## Appendix: Orbital Hall effect of the monolayer MoS₂ valence band, with and without the intersite moment

### A.1 Model and conventions

The electron charge is $-e$ with $e>0$. The orbital Hall conductivity $\sigma_{OH}$ is defined by $J_y=\sigma_{OH}E_x$, where $J_y$ is the sheet current density along $y$ of the angular momentum $L_z$. Up to section A.6 there is no spin-orbit coupling, so spin contributes a factor of two.

The model monolayer has two molybdenum-centred orbitals near each of the valleys $\tau=\pm1$:

$$|c\rangle=|d_{z^2}\rangle,\qquad |v\rangle=\tfrac{1}{\sqrt2}\left(|d_{x^2-y^2}\rangle+i\tau|d_{xy}\rangle\right).$$

With $\mathbf q$ measured from the valley centre and Pauli matrices acting on $(c,v)$,

$$H=\hbar v(\tau q_x\sigma_x+q_y\sigma_y)+\Delta\sigma_z,\qquad \epsilon=\sqrt{\Delta^2+\hbar^2v^2q^2}.$$

The bands lie at $\pm\epsilon$. Both band edges have the effective mass $m^*=\Delta/v^2$ in magnitude. This form is used for all $\mathbf q$ in each valley, the valence band is full and the conduction band is empty.

The velocity is $v=at/\hbar$. The length $a$ is 3.16 Å, the compiled in-plane lattice constant of 2H-MoS₂ at 300 K (arXiv:1605.07067). The hopping energy $t$ = 1.1 eV and the gap $2\Delta$ = 1.7 eV are assumed parameters.

The orbital $|v\rangle$ varies as $e^{2i\tau\varphi}$ around its atom, and $|c\rangle$ does not depend on $\varphi$. The atom-centred angular momentum is therefore

$$L^{at}=\tau\hbar(1-\sigma_z),$$

with eigenvalue $0$ for $|c\rangle$ and $2\tau\hbar$ for $|v\rangle$.

### A.2 Wrong attempt: the atom-centred operator as the full moment

**This attempt is wrong. Its faulty line is marked (W).**

The field adds $eE_xx$ to the Hamiltonian. Since $\mathbf v=(i/\hbar)[H,\mathbf r]$, the interband element of position is $x_{cv}=-i\hbar v_{x,cv}/(2\epsilon)$. First-order perturbation theory then mixes conduction states into the valence state with amplitude $i\hbar eE_xv_{x,cv}/(4\epsilon^2)$. For an operator $A$ the valence expectation value changes by

$$\delta\langle A\rangle=-\frac{\hbar eE_x}{2\epsilon^2}\,\mathrm{Im}\left(A_{vc}v_{x,cv}\right)=-\frac{\hbar eE_x}{2\epsilon^2}\,\frac{\langle[A,v_x]\rangle_v}{2i}.$$

The second form holds because the band-diagonal terms of the commutator cancel. In the valence band $\langle\sigma_y\rangle_v=-\hbar vq_y/\epsilon$ and $\langle\sigma_z\rangle_v=-\Delta/\epsilon$. Inserting $A=L^{at}$ and $A=v_y=v\sigma_y$ gives

$$\delta\langle L^{at}\rangle=-\frac{\hbar^3v^2}{2\epsilon^3}\,e(\mathbf E\times\mathbf q)_z,\qquad \delta\langle v_y\rangle=-\tau\frac{\hbar v^2\Delta}{2\epsilon^3}\,eE_x .$$

The first expression is the response of the orbital texture. The field mixes the two orbitals, and states at $+q_y$ and $-q_y$ acquire opposite $L_z$, with the same sign pattern in both valleys. Summed over the full band this polarisation vanishes, while the current of $L_z$ need not.

The attempt now writes

$$L_z=L^{at}.\tag{W}$$

Because $\sigma_y$ and $\sigma_z$ anticommute, the current operator becomes

$$\tfrac12\{v_y,L^{at}\}=\tau\hbar v_y .$$

The sign $\tau$ cancels the one in $\delta\langle v_y\rangle$, so the valleys add. With $\hbar^2v^2q\,dq=\epsilon\,d\epsilon$,

$$\int\frac{d^2q}{(2\pi)^2}\,\frac{\hbar^2v^2\Delta}{2\epsilon^3}=\frac{\Delta}{4\pi}\int_\Delta^\infty\frac{d\epsilon}{\epsilon^2}=\frac1{4\pi}.$$

Two valleys and two spins give the attempt's answer:

$$\sigma_{OH}^{wrong}=-\frac{e}{\pi}.$$

It contains neither the gap nor the velocity.

### A.3 The symptom

A magnetic field $B$ along $z$ tests line (W), because an orbital moment shifts a band edge. To first order in $B$, effective-mass theory puts the lowest conduction level of a valley at

$$E_\tau=\Delta+\tfrac12\hbar\omega_c+\frac{eB}{2m_e}L_\tau,\qquad \omega_c=\frac{eB}{m^*}=\frac{eBv^2}{\Delta},$$

where $L_\tau$ is the full orbital angular momentum of the edge state. Line (W) assigns $L_\tau=0$ to the $d_{z^2}$ edge in both valleys, and so predicts equal levels.

The Hamiltonian itself gives another answer. Replace $\hbar\mathbf q$ by $\boldsymbol\Pi=\mathbf p+e\mathbf A$, with $[\Pi_x,\Pi_y]=-i\hbar eB$. Squaring gives

$$H^2=\Delta^2+v^2\left(\Pi^2+\tau\hbar eB\,\sigma_z\right),$$

and $\Pi^2$ has the eigenvalues $(2n+1)\hbar eB$ with $n=0,1,2,\dots$ The lowest conduction levels are

$$E_{+}=\sqrt{\Delta^2+2\hbar eBv^2},\qquad E_{-}=\Delta .$$

To first order in $B$ they differ by $\hbar\omega_c$, which is 2.16 meV at 10 T in this model. The separate coupling of $L^{at}$ to the field does not remove the difference: it vanishes on $|c\rangle$, and the admixture of $|v\rangle$ in these levels is itself of order $B$.

Time reversal requires $L_-=-L_+$. The splitting therefore demands

$$L_+=\frac{m_e\hbar\omega_c}{eB}=\lambda\hbar,\qquad \lambda=\frac{m_ev^2}{\Delta}=\frac{m_e}{m^*}.$$

The edge that was assigned no moment carries 1.87 $\hbar$.

### A.4 The faulty line

The fault is (W). Write the electron position as $\mathbf r=\mathbf R+\boldsymbol\rho$, where $\mathbf R$ is the site and $\boldsymbol\rho$ the position within the atom. For a wave packet centred at $\mathbf r_c$,

$$(\mathbf r-\mathbf r_c)\times\mathbf p=\boldsymbol\rho\times\mathbf p+(\mathbf R-\mathbf r_c)\times\mathbf p .$$

The first term gives $L^{at}$. The second is circulation between sites, and (W) drops it. The linear response and the momentum integral of section A.2 remain correct.

### A.5 Mended derivation

Two premises define the mended model. Matrix elements of $\boldsymbol\rho$ and $\boldsymbol\rho\times\mathbf p$ between different sites are set to zero. On one site, $\boldsymbol\rho$ has no elements between $d$ orbitals, by parity. Within the model space the momentum is then $m_e\mathbf v$ with $\mathbf v=(i/\hbar)[H,\mathbf R]$.

For a centred wave packet in band $n$ the interband terms remain:

$$L^{is}_n=m_e\sum_{p\ne n}\left(R_{x,np}v_{y,pn}-R_{y,np}v_{x,pn}\right),\qquad \mathbf R_{np}=\frac{i\hbar\,\mathbf v_{np}}{E_p-E_n}.$$

For the valence band $E_p-E_n=2\epsilon$, and the commutator $[v_x,v_y]=2i\tau v^2\sigma_z$ yields

$$L^{is}_v=\frac{i\hbar m_e}{2\epsilon}\langle[v_x,v_y]\rangle_v=\tau\hbar\,\frac{m_ev^2\Delta}{\epsilon^2}=\tau\hbar\lambda\frac{\Delta^2}{\epsilon^2}.$$

For the conduction band both the energy denominator and $\langle\sigma_z\rangle$ change sign, so $L^{is}_c=L^{is}_v$. At $q=0$ this is the moment $\tau\lambda\hbar$ demanded by the Landau levels.

The relative sign of the two parts is fixed by threefold symmetry about a molybdenum site. The operator $v_x+i\tau v_y$ raises the angular momentum by $\tau$ units. It takes $|v\rangle$ from $2\tau$ to $3\tau$, which equals $0$ modulo 3, and so connects it to $|c\rangle$. The operator $v_x-i\tau v_y$ leads to $\tau$ and does not. The Hamiltonian obeys this rule, and at the valence edge the two parts add:

$$L_v(q=0)=\tau\hbar(2+\lambda).$$

For the current operator, the convention is that off-diagonal elements of $L^{is}$ count intermediate bands other than the two bands they connect. With two bands there are none. Hence $L^{is}$ is $\tau\hbar\lambda\Delta^2/\epsilon^2$ times the unit matrix, and

$$\tfrac12\{v_y,L^{at}+L^{is}\}=\tau\hbar\left(1+\lambda\frac{\Delta^2}{\epsilon^2}\right)v_y .$$

The additional integral, per valley and spin, is

$$\frac{\lambda\Delta^3}{4\pi}\int_\Delta^\infty\frac{d\epsilon}{\epsilon^4}=\frac{\lambda}{12\pi}.$$

Summing over valleys and spins gives the mended result:

$$\boxed{\sigma_{OH}=-\frac e\pi\left(1+\frac{\lambda}{3}\right)}$$

The factor $1/3$ arises because $L^{is}$ decreases away from the valley centre, so that the Hall integral does not weight it with its edge value.

### A.6 First order in spin-orbit coupling

Add the atomic coupling $\zeta L^{at}S_z/\hbar^2$ with $\zeta>0$ and $S_z=s\hbar/2$, $s=\pm1$. Each combination of valley and spin keeps the Dirac form, with half-gap $\Delta-\zeta\tau s/2$ and an energy offset $\zeta\tau s/2$.

With the gap empty of carriers, every combination has the same Hall integral $1/4\pi$. The valleys then cancel in the spin current, and $\sigma_{SH}=0$.

Now place the Fermi energy at $-\mu$ in the valence band, with $\zeta<\mu-\Delta$, at zero temperature. The integrals start at $\epsilon=\mu+\zeta\tau s/2$. The intrinsic conductivity for the current of $S_z$ is

$$\sigma_{SH}=-\frac e2\sum_{\tau,s}\tau s\,\frac{\Delta-\zeta\tau s/2}{4\pi(\mu+\zeta\tau s/2)}\simeq\frac{e\zeta(\mu+\Delta)}{4\pi\mu^2}=-\frac{\zeta(\mu+\Delta)}{4\mu\Delta}\,\sigma_{OH}^{at}(\mu),$$

to first order in $\zeta$. Here $\sigma^{at}_{OH}(\mu)=-e\Delta/(\pi\mu)$ is the atomic part at $\zeta=0$.

The minus sign follows from the correlation of $L$ and $S$. The Fermi wavevectors satisfy

$$\hbar^2v^2q_F^2=\mu^2-\Delta^2+\zeta\tau s(\mu+\Delta),$$

so doping removes more states with parallel $L^{at}$ and $S_z$ ($\tau s=+1$) than antiparallel ones. The valence states left occupied have an antiparallel excess, and $\sigma_{SH}/\sigma^{at}_{OH}$ carries the sign of that correlation.

### A.7 Size of the error

For the undoped model monolayer, $\lambda$ = 1.87, or $m^*$ = 0.536 $m_e$. The two calculations compare as follows.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Conduction-edge $L_z$ at $\tau=+1$, in $\hbar$ | 0 | 1.87 |
| Valence-edge $L_z$ at $\tau=+1$, in $\hbar$ | 2 | 3.87 |
| $\sigma_{OH}$ in $e/2\pi$ | −2 | −3.24 |

The attempt obtains the right sign, but its magnitude is too small by the fraction

$$\frac{\lambda}{3+\lambda},$$

which is 38.3 % of the mended value. The numbers belong to the model with the assumed $t$ and gap. Since $\lambda=m_ev^2/\Delta$, the error grows when the gap is reduced at fixed velocity.

How far does the wrong attempt miss $\sigma_{OH}$ as the gap changes? The plot shows both results for the undoped monolayer without spin-orbit coupling against $2\Delta$, with $a$ = 3.16 Å and $t$ = 1.1 eV held fixed, and marks the model gap of 1.7 eV. The wrong attempt gives the same value at every gap, while the mended conductivity grows in magnitude as the gap narrows and pulls steadily away from it.

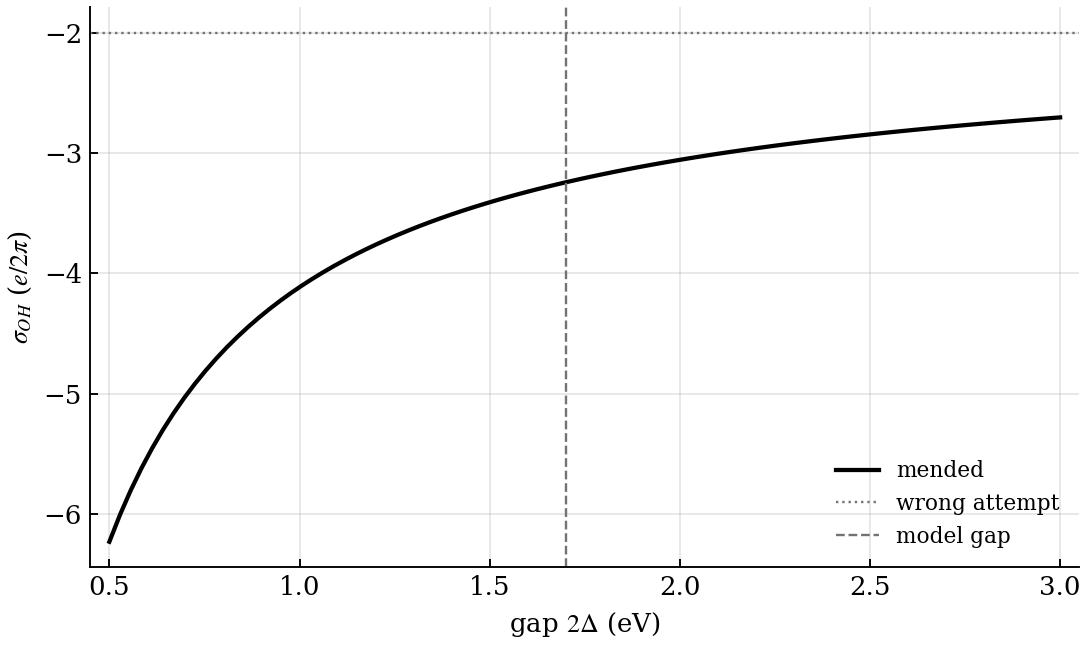

